STRUCTURE FACTORS OF ROCK SALT, ZINC BLENDE, DIAMOND AND FLUORITE TYPES

Conventions and premises

The structure factor of the conventional cubic cell is

F(hkl) = Σⱼ fⱼ exp[2πi(hxⱼ + kyⱼ + lzⱼ)],

where xⱼ, yⱼ, zⱼ are fractional coordinates. Scattering is kinematic, so the diffracted intensity is proportional to |F|². The factors fⱼ are real, depend on the length of the scattering vector but not on its direction, and include any temperature factor. Write s = h + k + l.

All four structure types are built on a face-centred cubic (fcc) lattice with the points 000, ½½0, ½0½ and 0½½. Its lattice sum is

S = 1 + exp[πi(h+k)] + exp[πi(h+l)] + exp[πi(k+l)].

If h, k, l are all even or all odd, every term is 1 and S = 4. If they are mixed, two terms are +1 and two are −1, so S = 0. From here on the indices are unmixed unless stated otherwise.

In zinc blende, atoms A sit on the fcc points and atoms B on the same points shifted by ¼¼¼. Diamond is the case in which A and B are the same element.

A wrong attempt: the result of this section is incorrect

Task: find |F|² for the odd reflections of zinc blende, then apply it to silicon 111.

Step 1. The shift by ¼¼¼ multiplies the B contribution by exp(πis/2), so

F = 4[fA + fB exp(πis/2)].

Step 2. For odd s the phase factor is +i or −i, so

F = 4(fA ± i fB).

Step 3. The phase factor has modulus 1, so it drops out when the modulus is taken:

|F| = 4(fA + fB). [WRONG]

Step 4. For diamond, fA = fB = f, which gives |F(111)| = 8f. [WRONG]

The symptom

A sum rule exposes the mistake. Treat fA and fB as fixed numbers and average |F|² over all triples with h, k and l each running through 0, 1, 2, 3, mixed triples included. Written out, |F|² is a sum over pairs of atoms:

|F|² = Σᵢ Σⱼ fᵢ fⱼ exp{2πi[h(xᵢ−xⱼ) + k(yᵢ−yⱼ) + l(zᵢ−zⱼ)]}.

(The i in the exponent's prefactor 2πi is the imaginary unit; as a subscript it labels an atom.)

All coordinates are multiples of ¼. The average over four consecutive integers therefore removes every pair of different sites. What remains is the sum of fⱼ² over the eight atoms:

mean of |F|² = 4(fA² + fB²).

Now compute the same mean class by class. Of the triples, 1/8 are all odd, 1/16 are all even with s = 4n, 1/16 are all even with s = 4n+2, and 3/4 are mixed and contribute nothing. In the two even classes the phase factor of step 1 is +1 or −1, so |F|² is 16(fA + fB)² or 16(fA − fB)². Call the odd-class value 16X. Then

mean of |F|² = 2X + (fA + fB)² + (fA − fB)² = 2X + 2(fA² + fB²).

The sum rule requires X = fA² + fB². The wrong attempt has X = (fA + fB)², which makes the mean too large by 4 fA fB. For diamond with f = 1 the mean should be 8, but the attempt gives 12.

The faulty line

Step 3 is at fault. A factor of modulus 1 drops out of a modulus when it multiplies the whole expression. Here it multiplies one term of a sum, where it sets the relative phase of the two waves. With real fA and fB,

|fA ± i fB|² = (fA ± i fB)(fA ∓ i fB) = fA² + fB².

The two waves are a quarter period apart, so their squares add.

The mended derivation

Zinc blende. Multiplying F from step 1 by its complex conjugate gives

|F|² = 16[fA² + fB² + 2 fA fB cos(πs/2)].

The cosine is 1, 0 or −1, hence

s = 4n: |F|² = 16(fA + fB)²
s odd: |F|² = 16(fA² + fB²)
s = 4n+2: |F|² = 16(fA − fB)²

Diamond. Setting fA = fB = f gives

s = 4n: |F| = 8f
s odd: |F| = 4√2 f
s = 4n+2: F = 0

The plot below shows |F|² for the three classes of zinc blende, in units of (4fA)², against the ratio fB/fA at fixed fA. The curve for odd s runs midway between the other two. At fB = fA, the diamond case, the curve for s = 4n+2 touches zero and the one for odd s lies at half the height of the one for s = 4n.

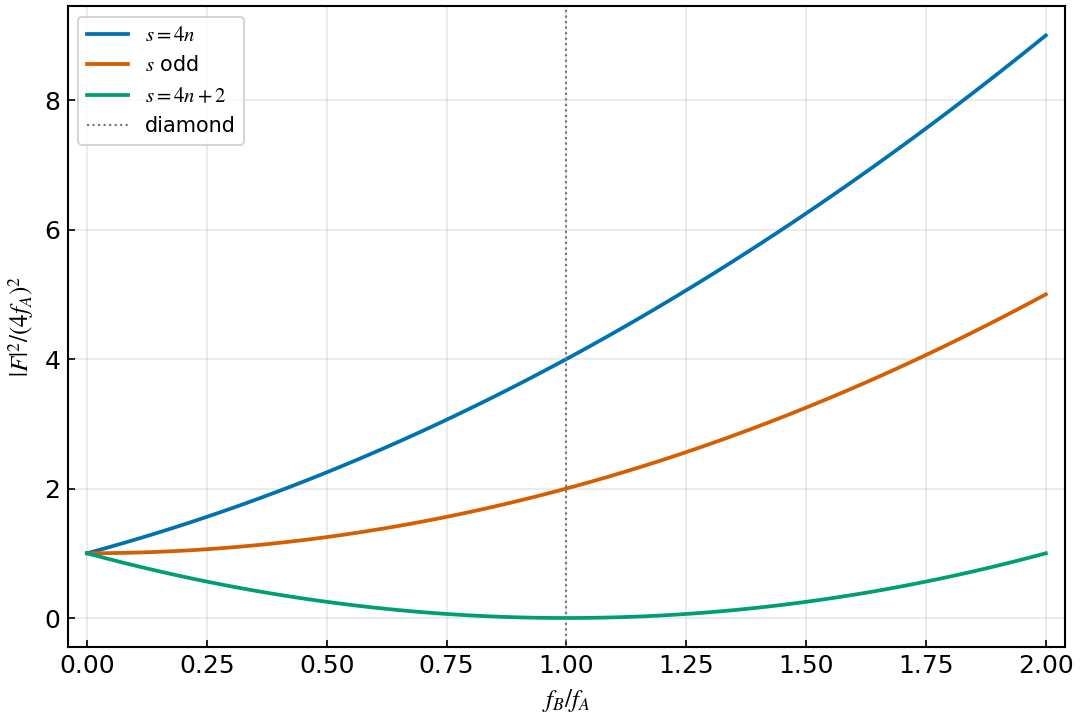

Rock salt. Atoms B are shifted by ½½½, so the phase factor is exp(πis), which is real:

all even: F = 4(fA + fB)
all odd: F = 4(fA − fB)

Here the amplitudes do combine linearly, because the waves are in phase or in antiphase.

Fluorite. Atoms A sit on the fcc points, and atoms B on the fcc points shifted by both +¼¼¼ and −¼¼¼. The two B phase factors add to 2 cos(πs/2), so

s = 4n: F = 4(fA + 2fB)
s odd: F = 4fA
s = 4n+2: F = 4(fA − 2fB)

For odd s the two B waves are +i fB and −i fB, and they cancel.

For mixed indices F = 0 in all four types.

Size of the error: silicon 111, 220 and 400

Silicon is listed with the diamond structure (Wing 2021). Reflection 111 has s = 3 and belongs to the odd class. Both 220 and 400 have s = 4 and belong to the class 4n. The slip therefore doubles |F|² for 111 and leaves 220 and 400 unchanged.

To see the effect on a powder pattern, take a model silicon crystal with an assumed lattice parameter of 0.54 nm. An assumed wavelength of 0.154 nm represents Cu Kα. The assumed scattering factors, in electrons, are 10.5 for 111, 8.5 for 220 and 7.5 for 400.

Bragg's law for a cubic crystal reads sin θ = λ√(h² + k² + l²)/(2a). For randomly oriented grains, an unpolarised incident beam and no monochromator, the integrated intensity per unit length of diffraction ring is

I ∝ m |F|² (1 + cos² 2θ)/(sin² θ cos θ).

The absorption factor is taken as the same for all three peaks. The multiplicity m counts the sign changes and permutations of the indices: 8 for 111, 12 for 220 and 6 for 400.

Peak positions 2θ in the model:
111: 28.6°
220: 47.6°
400: 69.6°

Intensity ratios in the model:
I(220)/I(111): correct 0.642, with the slip 0.321
I(400)/I(111): correct 0.107, with the slip 0.0536

Both ratios are halved by the slip. An engineer who compared such a pattern with the wrong prediction could mistake the factor of 2 for preferred orientation of the grains.

The slip also spoils a scattering factor extracted from an absolute value of |F(111)|. The true modulus is 4√2 f, and dividing it by 8 returns f/√2. In the model this gives 7.42 electrons instead of 10.5.

For zinc blende with positive fA and fB, the slip multiplies the odd-class intensity by

(fA + fB)²/(fA² + fB²) = 2 − (fA − fB)²/(fA² + fB²).

This factor reaches its largest value, 2, when fA = fB. Every diamond-type crystal, silicon included, therefore has this largest factor.

A check for daily use: before taking a modulus, write down the relative phase of the two sublattices. At 0° add the amplitudes, at 180° subtract them, and at 90° add their squares.